# Bandwidth and noise of phase-locked resonance tracking

Dear colleague,

A phase-locked loop can follow the resonance of your tuning fork faster than the fork rings down. With the damping rate $r=\omega_0/(2Q)$ and the controller $K_p(1+r/s)$, the measured frequency follows the resonance as a first-order system of angular bandwidth $K_p$. White detector phase noise then becomes angular-frequency noise with the spectrum

$$S_u(\Omega)=S_\theta\,\frac{K_p^2(\Omega^2+r^2)}{\Omega^2+K_p^2}.$$

I derive both statements from the equation of motion, and then draw the consequences for a strain measurement.

## 1. Premises and conventions

1. The antiphase mode of the two tines is one modal coordinate $x$ with modal mass $m$, constant damping coefficient $c$ and slowly varying stiffness. Its instantaneous resonance is $\omega_r(t)=\omega_0+\Delta(t)$, where $\omega_0$ belongs to the unstrained fork. We define $r=c/(2m)=\omega_0/(2Q)$.
2. The drive force is $f\cos(\omega_0t+\varphi_d)$ with constant amplitude $f$. Its angular frequency is $\omega_0+u$, with $u=\dot\varphi_d$. This $u$ is the output of the instrument.
3. The rates $r$, $|\Delta|$ and $K_p$ are small compared with $\omega_0$, and the phase error defined below is small compared with one radian.
4. The detector returns the phase error without delay, plus a stationary white noise $\theta$. This is the single noise source of the model.
5. Angular rates are in s⁻¹. The Laplace variable is $s$, and $\Omega\ge0$ is the angular frequency of a modulation or noise component. Spectral densities are one-sided and per hertz, so that a variance is $\int_0^\infty S(\Omega)\,d\Omega/(2\pi)$.

## 2. From the equation of motion to the phase

The equation of motion, divided by $m$, is

$$\ddot x+2r\dot x+\omega_r^2x=\frac fm\cos(\omega_0t+\varphi_d).$$

Write $x=\mathrm{Re}[a(t)e^{i\omega_0t}]$. The equation is satisfied if the complex envelope obeys

$$\ddot a+2i\omega_0\dot a+2r\dot a+2i\omega_0r\,a+(\omega_r^2-\omega_0^2)a=\frac fm e^{i\varphi_d}.$$

Here $\omega_r^2-\omega_0^2=2\omega_0\Delta+\Delta^2$. Three terms are dropped under premise 3:

- $\ddot a$ against $2i\omega_0\dot a$, since the envelope changes at rates small compared with $\omega_0$;
- $2r\dot a$ against $2i\omega_0\dot a$, a ratio of magnitude $r/\omega_0$;
- $\Delta^2a$ against $2\omega_0\Delta a$, a ratio of magnitude $|\Delta|/(2\omega_0)$.

Division by $2i\omega_0$ leaves

$$\dot a=-(r-i\Delta)a-ib\,e^{i\varphi_d},\qquad b=\frac{f}{2m\omega_0}.$$

In the steady state at resonance the displacement lags the force by a quarter cycle. We take this lag out by writing $a=-iAe^{i\varphi}$ with real $A>0$. Dividing the envelope equation by $-ie^{i\varphi}$ gives

$$\dot A+iA\dot\varphi=-rA+i\Delta A+b\,e^{i(\varphi_d-\varphi)}.$$

The real and imaginary parts are

$$\dot A=-rA+b\cos(\varphi_d-\varphi),\qquad \dot\varphi=\Delta+\frac bA\sin(\varphi_d-\varphi).$$

Define the phase error $e=\varphi-\varphi_d$. In the steady state it is zero when the drive sits on resonance, and the amplitude there is $A=b/r$. Subtracting $\dot\varphi_d=u$ from the second equation gives

$$\dot e=\Delta-u-\frac bA\sin e.$$

Now put $A=(b/r)(1+\alpha)$. The amplitude equation becomes $\dot\alpha=-r\alpha+r(\cos e-1)$, so a fork that starts at $\alpha=0$ acquires an amplitude change of second order in $e$. To first order, therefore, $(b/A)\sin e=re$, and

$$\boxed{\dot e+re=\Delta-u.}$$

This is the resonator as the loop sees it. The phase error is a low-pass-filtered version of the frequency mismatch, with corner $r$.

A static case checks the coefficient. With $u=0$ and constant small $\Delta$, the equation gives $e=\Delta/r$. The full harmonic response of the oscillator, driven at $\omega$, has the phase $\arctan[(\omega_r^2-\omega^2)/(2r\omega)]$ relative to the quarter-cycle lag. Its derivative with respect to $\omega_r$ at $\omega_r=\omega$ is $1/r$, in agreement.

## 3. Closing the loop

The detector delivers $y=e+\theta$. The proportional-integral controller $K_p(1+r/s)$ sets

$$u=K_p(y+rz),\qquad \dot z=y.$$

Differentiate $u$ and insert $y=e+\theta$:

$$\dot u=K_p(\dot y+ry)=K_p(\dot e+re)+K_p(\dot\theta+r\theta).$$

The first bracket is the left side of the resonator equation. Replacing it by $\Delta-u$ gives

$$\boxed{\dot u=K_p(\Delta-u)+K_p(\dot\theta+r\theta).}$$

For $\theta=0$ the output obeys a first-order equation with rate $K_p$, and $r$ has disappeared from it. The reason is visible in the step just made. A mismatch $\Delta-u$ sets the slope of the phase at once, although the phase itself needs a time $1/r$ to settle. The combination $\dot e+re$ recovers the mismatch from the phase, and the controller integrates it with gain $K_p$.

In the Laplace domain, with zero initial values, the boxed equation reads

$$u=\frac{K_p}{s+K_p}\,\Delta+\frac{K_p(s+r)}{s+K_p}\,\theta.$$

The controller zero at $s=-r$ has cancelled the resonator pole at $s=-r$ in the path from $\Delta$ to $u$. For $\Delta\propto e^{i\Omega t}$ the power response is $K_p^2/(\Omega^2+K_p^2)$, which is one half at $\Omega=K_p$. The tracking bandwidth is thus $K_p$ in angular frequency, or $K_p/(2\pi)$ in hertz.

## 4. Where the cancelled pole went

The loop has two state variables, $e$ and $z$. For $\theta=0$ they obey

$$\dot e=-(K_p+r)e-K_prz+\Delta,\qquad\dot z=e.$$

The characteristic polynomial is $s^2+(K_p+r)s+K_pr=(s+K_p)(s+r)$. Both roots are negative, so the loop is stable, and the slow root $-r$ is still present. It is absent from $u$ but appears in the phase error.

To see this, let the resonance jump by $\Delta_0$ at $t=0$, with the loop previously locked. The output equation gives

$$u=\Delta_0(1-e^{-K_pt}),\qquad \Delta-u=\Delta_0e^{-K_pt}.$$

The resonator equation with this right-hand side and $e(0)=0$ has the solution, for $K_p\ne r$,

$$e(t)=\Delta_0\,\frac{e^{-rt}-e^{-K_pt}}{K_p-r}.$$

For $K_p>r$ the phase error rises at the fast rate and decays at the slow one. Setting $\dot e=0$ gives $re^{-rt}=K_pe^{-K_pt}$, hence $t_*=\ln(K_p/r)/(K_p-r)$. At that time $e^{-K_pt_*}=(r/K_p)e^{-rt_*}$, so

$$e_{\max}=\frac{\Delta_0}{K_p}\left(\frac r{K_p}\right)^{r/(K_p-r)}<\frac{\Delta_0}{K_p}.$$

This gives you a design rule. The linear treatment of a frequency step requires $e_{\max}\ll1$, and $\Delta_0\ll K_p$ is sufficient for it. The step may still be large compared with $r$, that is, compared with the half-width of the resonance.

## 5. If the controller corner misses $r$

Suppose the controller is $K_p(1+q/s)$ with $q=r(1+\delta)$. The resonator equation gives $e=(\Delta-u)/(s+r)$ and the controller gives $u=K_p(s+q)e/s$. Eliminating $e$ for a step $\Delta=\Delta_0/s$ yields

$$\Delta-u=\Delta_0\,\frac{s+r}{s^2+(K_p+r)s+K_pq}.$$

The denominator equals $(s+r)(s+K_p)+K_pr\delta$. To first order in $\delta$, its slow root lies at

$$s_1=-r-\frac{K_pr\delta}{K_p-r}.$$

The weight of the slow exponential is the numerator at $s_1$ divided by the derivative of the denominator. The numerator is already of order $\delta$, so the derivative may be taken at $\delta=0$, where it is $K_p-r$. The slow part of the tracking error is

$$\Delta_0\,C\,e^{s_1t},\qquad C=-\frac{K_pr}{(K_p-r)^2}\,\delta.$$

For $K_p\gg r$ this weight tends to $-\delta\,r/K_p$. A controller corner set too high ($\delta>0$) makes $u$ overshoot and return slowly. A corner set too low makes it approach the final value slowly from below for $\Delta_0>0$.

## 6. Noise of the frequency output

Return to $q=r$ and set $\Delta=0$. A noise component at $\Omega$ is multiplied by the transfer function of Section 3 at $s=i\Omega$. The squared magnitude of that function multiplies the spectral density:

$$\boxed{S_u(\Omega)=S_\theta\left|\frac{K_p(i\Omega+r)}{i\Omega+K_p}\right|^2=S_\theta\,\frac{K_p^2(\Omega^2+r^2)}{\Omega^2+K_p^2}.}$$

The two limits are

$$S_u(0)=r^2S_\theta,\qquad S_u(\Omega\to\infty)=K_p^2S_\theta.$$

The low-frequency noise is independent of the loop gain. For $K_p>r$ the spectrum rises between $r$ and $K_p$ to a plateau set by the proportional path.

**Noise referred to the resonance.** Dividing $S_u$ by the tracking power response gives the equivalent noise in $\Delta$:

$$S_\Delta(\Omega)=S_\theta(\Omega^2+r^2).$$

The gain $K_p$ has dropped out. At a given modulation frequency, the ratio of signal to detector noise is the same for every $K_p>0$. The gain decides which frequencies reach the output at full strength.

**Noise of the phase error.** Inserting the noise part of $u$ into $e=-u/(s+r)$ gives $e=-K_p\theta/(s+K_p)$. Its variance is

$$\sigma_e^2=S_\theta\int_0^\infty\frac{K_p^2}{\Omega^2+K_p^2}\frac{d\Omega}{2\pi}=\frac{S_\theta K_p}{4}.$$

This must be small compared with one for the linear noise calculation.

**Total output noise.** Because $S_u$ has a plateau, the variance of the unfiltered $u$ diverges for white $\theta$. Let the recorded output pass through a filter $\beta/(s+\beta)$ outside the loop. Then

$$\sigma_u^2=S_\theta\int_0^\infty\frac{K_p^2\beta^2(\Omega^2+r^2)}{(\Omega^2+K_p^2)(\Omega^2+\beta^2)}\frac{d\Omega}{2\pi}.$$

Two standard integrals are needed:

$$\int_0^\infty\frac{\Omega^2\,d\Omega}{(\Omega^2+K_p^2)(\Omega^2+\beta^2)}=\frac{\pi}{2(K_p+\beta)},$$

$$\int_0^\infty\frac{d\Omega}{(\Omega^2+K_p^2)(\Omega^2+\beta^2)}=\frac{\pi}{2K_p\beta(K_p+\beta)}.$$

Both follow from partial fractions and $\int_0^\infty d\Omega/(\Omega^2+k^2)=\pi/(2k)$, with the case $\beta=K_p$ taken as a limit. Adding the first to $r^2$ times the second gives

$$\sigma_u^2=S_\theta\,\frac{K_p\beta\,(K_p\beta+r^2)}{4(K_p+\beta)}.$$

For the choice $\beta=K_p$ this becomes

$$\sigma_u^2=\frac{S_\theta K_p(K_p^2+r^2)}{8}.$$

When $K_p\gg r$, the rms frequency noise grows as $K_p^{3/2}$. The filtered signal response is then $K_p^2/(s+K_p)^2$. Its power falls to one half where $(1+\Omega^2/K_p^2)^2=2$, that is, at $\Omega=K_p\sqrt{\sqrt2-1}$.

## 7. Your tuning fork with fast strain

Take a model fork at 1 MHz with an assumed quality factor of 10000. Let strain $\varepsilon$ shift its resonance by $\Delta=G\omega_0\varepsilon$, with an assumed gain $G=$ 200. The assumed loop bandwidth $K_p/(2\pi)$ is 5 kHz, and the assumed detector noise $S_\theta$ is 10⁻¹² rad²/Hz. The output filter has $\beta=K_p$. All results below belong to this model.

**Speed.** The damping rate is $r=$ 314 s⁻¹, so the ringdown time $1/r$ of the amplitude is 3.18 ms. The loop rate is $K_p=$ 3.14 × 10⁴ s⁻¹, with a response time $1/K_p$ of 31.8 µs before the output filter. The loop is faster than the ringdown by the factor $K_p/r=$ 100.

**A strain step.** Apply an assumed strain step of 10⁻⁶. The resonance moves by $\Delta_0/(2\pi)=$ 200 Hz, which is 4 times the half-width $r/(2\pi)$. With a fixed drive frequency, the steady amplitude and phase equations of Section 2 give $\tan e=\Delta_0/r$, or a phase error of 1.33 rad. With the loop closed, the phase error peaks at 0.0382 rad, at 148 µs after the step. The premise of a small phase error is met, and so is that of slow rates: $K_p/\omega_0=$ 0.00500, $\Delta_0/\omega_0=$ 2.00 × 10⁻⁴ and $r/\omega_0=$ 5.00 × 10⁻⁵.

**Controller setting.** If the controller corner is too high by an assumed 10 %, the slow tail has the weight $C=$ −0.00102 relative to the step.

**Noise.** The results, with angular frequencies divided by $2\pi$ and strains obtained by division by $G\omega_0$, are:

| Quantity | Value |
|---|---|
| Output noise density before the filter, $\Omega\to0$ | 5.00 × 10⁻⁵ Hz/√Hz |
| Output noise density before the filter, plateau | 0.00500 Hz/√Hz |
| Rms phase error from detector noise | 8.86 × 10⁻⁵ rad |
| Half-power bandwidth after the filter | 3.22 kHz |
| Rms frequency noise after the filter | 0.313 Hz |
| Rms strain noise after the filter | 1.57 × 10⁻⁹ |

For a strain oscillating at an assumed 2 kHz, the noise density referred to strain is $\sqrt{S_\theta(\Omega^2+r^2)}/(G\omega_0)=$ 1.00 × 10⁻¹¹ per √Hz, whatever loop gain you choose. The strain step above is 638 times the rms strain noise of the filtered output.

Frequency noise density is plotted against $\Omega/(2\pi)$, both at the output before the filter, $\sqrt{S_u}/(2\pi)$, for loop bandwidths $K_p/(2\pi)$ of 0.5 kHz and 5 kHz, and referred to the resonance, $\sqrt{S_\Delta}/(2\pi)$. The damping rate is held at $r/(2\pi)=$ 50 Hz and the detector noise at $S_\theta=$ 10⁻¹² rad²/Hz. The output curves share the same low-frequency level and rise above $r$, but each levels off around its own $K_p$, while the noise referred to the resonance keeps rising.

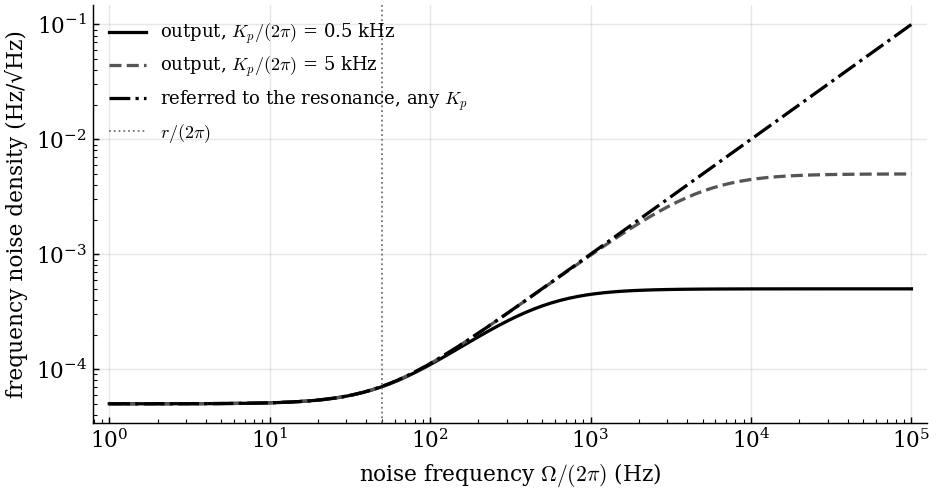

